# How far will an anion's energy drift when the basis grows?

Electron affinities are often computed as the total energy of the neutral atom minus that of the anion. For small anions in the local density approximation (LDA), that difference can keep growing as diffuse functions are added, because part of the last electron moves away from the atom. It helps to know the size of this drift before paying for larger basis sets. A compact basis already contains the information: the highest occupied orbital energy is the slope of the total energy with respect to the added charge $f$, so areas in panel (b) are energies.

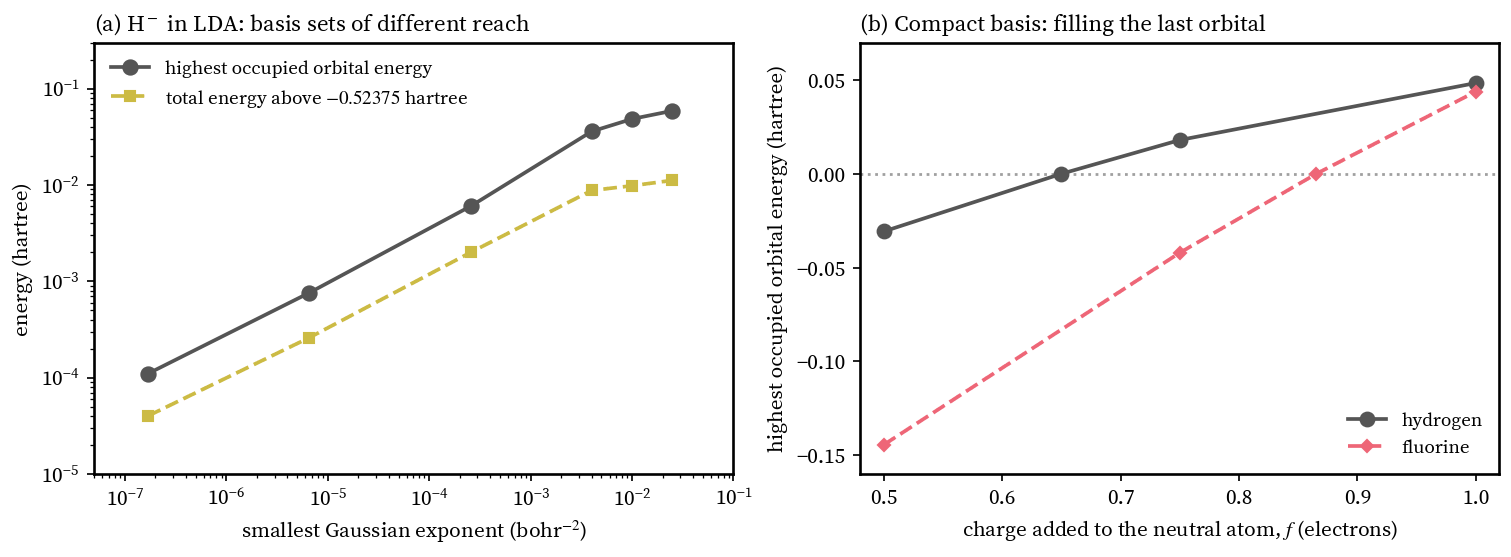

Start with hydrogen. Between its zero crossing and $f=1$, the grey line encloses an area above the dotted line. Split at $f=0.75$, it is a small triangle of about 0.001 hartree and a trapezium of about 0.008. The full anion therefore lies some 0.009 hartree above the energy minimum at the crossing. Straight segments cut slightly below a curve that bends this way, so the true area is a little larger.

Panel (a) tests this with separate calculations on the full anion. The compact basis has a smallest exponent of $10^{-2}$ bohr⁻²; from the yellow square there, subtract the leftmost one. The reference energy cancels, leaving the energy H⁻ actually loses as nucleus-centred functions reach further out: about 0.0098 hartree, slightly more than your area, as expected.

Fluorine has no such series in panel (a), but its drift can be estimated in the same way. Take the salmon triangle above the dotted line, with its base running from the crossing to $f=1$:

$$\Delta E\approx\tfrac12\,(1-f_{\text{cross}})\,\varepsilon(1),$$

where $\varepsilon(1)$ is the orbital energy at the right edge. You should get about 0.003 hartree, or 0.08 eV, a third of hydrogen's drift, although the two lines end at nearly the same height. The positive orbital energy alone does not set the drift; the width of the region above zero matters too. That width is also the fraction of an electron that leaves.